Soft landing in a gate etch: the cost of a late switch

1. Model

A polysilicon film on a gate oxide is etched in two steps: a fast main etch (Cl₂/HBr, index 1), then a selective landing (HBr/O₂, index 2). A site is a point of the unmasked area. Premises:

(P1) The film thickness at a site is h(1+a), with |a| ≤ u < 1.

(P2) The polysilicon rates at a site are R₁(1+b) and R₂(1+c), with |b|, |c| ≤ w < 1 and R₁ > R₂. They are constant in time. The spreads u and w are relative half-widths.

(P3) Uncovered oxide is etched at the local polysilicon rate divided by the selectivity, S₁ or S₂. The selectivities are the same at all sites, and S₂ > S₁. The oxide is not pierced.

(P4) The wafer contains both extreme sites: A, thin and fast (a = −u, b = c = w), and B, thick and slow (a = u, b = c = −w).

(P5) The landing ends when the last site clears.

(P6) The main etch stops at the instant when the first site clears.

P6 is the assumption examined. P1 to P5 are kept throughout.

2. Oxide loss at a site

Let the two steps last t₁ and t₂. Define

x = R₁(1+b)t₁ − h(1+a),   y = R₂(1+c)t₂.

If x < 0, a residual film of thickness −x is left for the landing. If x > 0, the site has been overetched in the main step by x, counted as polysilicon thickness. The landing can remove a polysilicon thickness y. By P3 the local oxide loss is

ℓ = x/S₁ + y/S₂   for x ≥ 0,
ℓ = max(0, x + y)/S₂   for x < 0.   (1)

The branches meet at x = 0, and ℓ does not decrease when x or y grows. Both x and y are largest at A and smallest at B. Hence A clears first and has the greatest loss, called L. Site B clears last, and P5 reads x_B + y_B = 0.

3. The result, and where P6 enters

Site A clears at

t* = h(1−u)/[R₁(1+w)].

P6 sets t₁ = t*. The residual at B is then h(1+u) − R₁(1−w)t* = hq, with

q = (1+u) − (1−u)(1−w)/(1+w) = 2(u+w)/(1+w).   (2)

The landing must remove hq at the slowest rate, so t₂ = hq/[R₂(1−w)]. The oxide at A is uncovered for all of this time and is etched at R₂(1+w)/S₂. The greatest loss is

L₀ = hq(1+w)/[S₂(1−w)] = 2h(u+w)/[S₂(1−w)].   (3)

P6 has entered twice. It fixes the residual at B, and with it t₂. It also makes x_A = 0, which removes the term x/S₁ from (1). This second use is the reason why S₁ is absent from (3).

4. Dropping P6

Let t₁ = t* + τ, with τ > 0 for a late switch. Define the clearing window τ_c as the time from the clearing of A to that of B if the main etch ran on:

τ_c = hq/[R₁(1−w)].

For −t* ≤ τ ≤ τ_c the residual at B is hq − R₁(1−w)τ = R₁(1−w)(τ_c − τ). P5 gives

t₂ = (R₁/R₂)(τ_c − τ).   (4)

At site A,

x_A = R₁(1+w)τ,   y_A = R₁(1+w)(τ_c − τ),

x_A + y_A = R₁(1+w)τ_c = S₂L₀.   (5)

The total overetch at A does not depend on τ. A delay transfers the part x_A of it from selectivity S₂ to selectivity S₁.

Late switch, 0 ≤ τ ≤ τ_c. The first branch of (1) gives L = L₀ + ΔL, with

ΔL = R₁(1+w)τ (1/S₁ − 1/S₂),   (6)

ΔL/L₀ = (S₂/S₁ − 1) τ/τ_c.   (7)

The term in 1/S₁ is oxide removed by the main etch. The term in 1/S₂ is oxide saved by the shorter landing. Within this range (6) has no higher orders in τ. At τ = τ_c it gives L = L₀S₂/S₁, the loss of the main etch used alone.

By (7), a delay that is short against the window is not enough to make the correction small: τ/τ_c is multiplied by S₂/S₁ − 1. For S₂ ≥ 2S₁ the loss doubles within the window, at

τ₂ = τ_c/(S₂/S₁ − 1).   (8)

Early switch, −t* ≤ τ < 0. Now x_A < 0, and the second branch of (1) with (5) gives L = L₀. The loss is flat for early switches and rises linearly for late ones, with a kink at τ = 0. The price of an early switch is time. By (4) the total is

T = t* + (R₁/R₂)τ_c − (R₁/R₂ − 1)τ.   (9)

At τ = −t* the landing does the whole etch, still with loss L₀. In this model, with the same spread w in both steps, the main etch shortens the process and does not lower the loss.

5. The delay of an end-point trigger

Two further premises give τ a value.

(P7) The unmasked area is distributed uniformly over the rectangle |a| ≤ u, |b| ≤ w.

(P8) The trigger fires when a fraction f of this area has cleared, at time t* + τ_f. The main etch then continues at full rate for a response time τ_r, so τ = τ_f + τ_r.

Put δ = R₁(1+w)τ_f/h, the overetch at A at the trigger in units of h. A site has cleared by then if

1 + a ≤ (1−u+δ)(1+b)/(1+w).

The boundary is a straight line in the (a, b) plane. It cuts a triangle off the corner a = −u, b = w. The leg along a is δ, and the leg along b is (1+w)δ/(1−u+δ). Dividing the area of the triangle by that of the rectangle, 4uw,

f = (1+w)δ²/[8uw(1−u+δ)].   (10)

This holds while the legs do not exceed 2u and 2w respectively. With k = 8uwf/(1+w), equation (10) becomes δ² = k(1−u+δ), whose positive root is

δ = k/2 + √(k²/4 + k(1−u)).   (11)

For f → 0, δ tends to zero as √(k(1−u)). Inserting τ = τ_f + τ_r in (6),

ΔL = [hδ + R₁(1+w)τ_r] (1/S₁ − 1/S₂).   (12)

The trigger's share of the correction is therefore of order √f. The cleared area starts quadratically in time, while the oxide loss at A starts linearly.

6. Size for the gate etch

All parameters are assumed, and the results are those of the model.

Film: h = 100 nm, on 2 nm of oxide.
Spreads: u = 0.03, w = 0.05.
Main etch: R₁ = 3 nm/s, S₁ = 10.
Landing: R₂ = 1 nm/s, S₂ = 100.
Trigger: f = 0.02, τ_r = 0.5 s.

With P6. The main etch lasts t* = 30.8 s. Equation (2) gives q = 0.152, a residual of 15.2 nm. The landing lasts 16.0 s, and L₀ = 0.168 nm. The clearing window is τ_c = 5.35 s, and the loss doubles at τ₂ = 0.594 s.

Without P6. Equation (11) gives δ = 0.0150, for which both legs lie within their limits. Then τ_f = 0.476 s and τ = 0.976 s, a fraction 0.183 of the window. The threshold contributes 0.135 nm to (12) and the response time 0.142 nm. Together,

ΔL = 0.277 nm,   L = 0.445 nm = 2.64 L₀.

The correction is larger than the loss L₀ that it corrects.

Dependence on S₁, at the same delay and with two further assumed selectivities:

S₁ = 5:   ΔL = 0.584 nm,   L/L₀ = 4.47
S₁ = 10:   ΔL = 0.277 nm,   L/L₀ = 2.64
S₁ = 20:   ΔL = 0.123 nm,   L/L₀ = 1.73

In each case L is less than the oxide thickness, as P3 requires.

The delay τ is varied in the figure, which shows the loss L for these three values of S₁, with S₂ = 100 and the film, spreads and rates as above. For an early switch the curves coincide at L₀ = 0.168 nm; past the kink at τ = 0 they rise linearly by (6), the more steeply the lower S₁ is. At the trigger's delay, τ = 0.976 s, the loss has passed 2L₀ for S₁ = 5 and 10, but not for S₁ = 20.

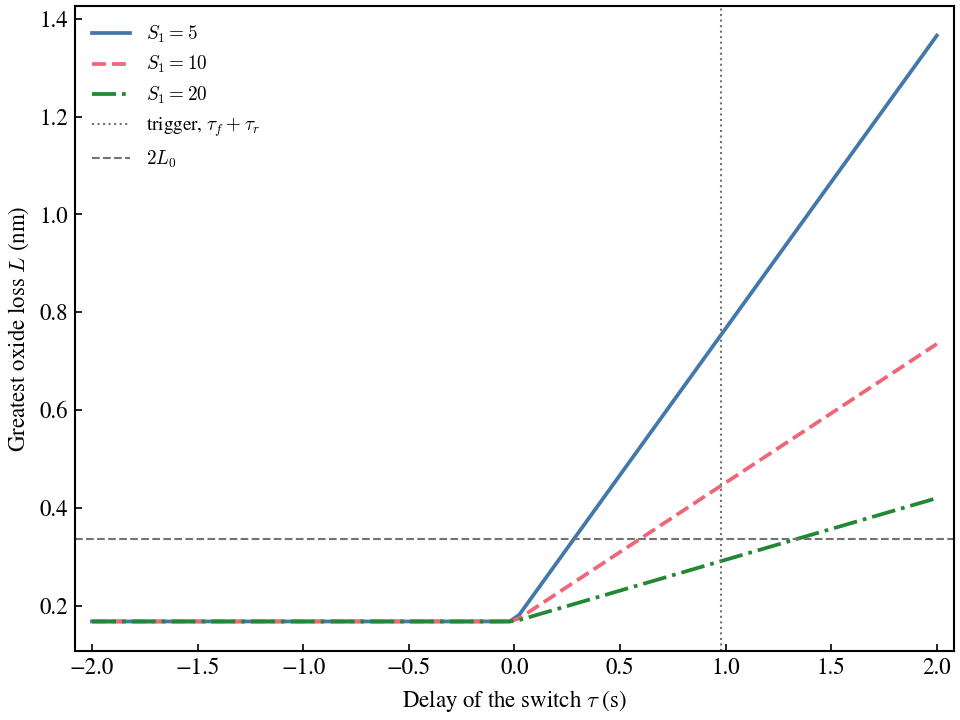

Lowering the threshold. Dividing f by 4 about halves τ_f, to 0.237 s. To hold ΔL to a tenth of L₀, even with τ_r = 0, equations (12) and (10) require f ≤ 3.2 × 10⁻⁴.

Switching early. A trigger on cleared area cannot fire before t*. Replace it by a timer set to t* − m, with an error of at most ±m. Then −2m ≤ τ ≤ 0, and the loss is L₀ whatever the value of S₁. By (9) the added time is at most 2m(R₁/R₂ − 1). For an assumed m = 1 s this is 4 s, on top of T = 46.8 s at τ = 0. The landing used alone would take 108 s for the same oxide loss.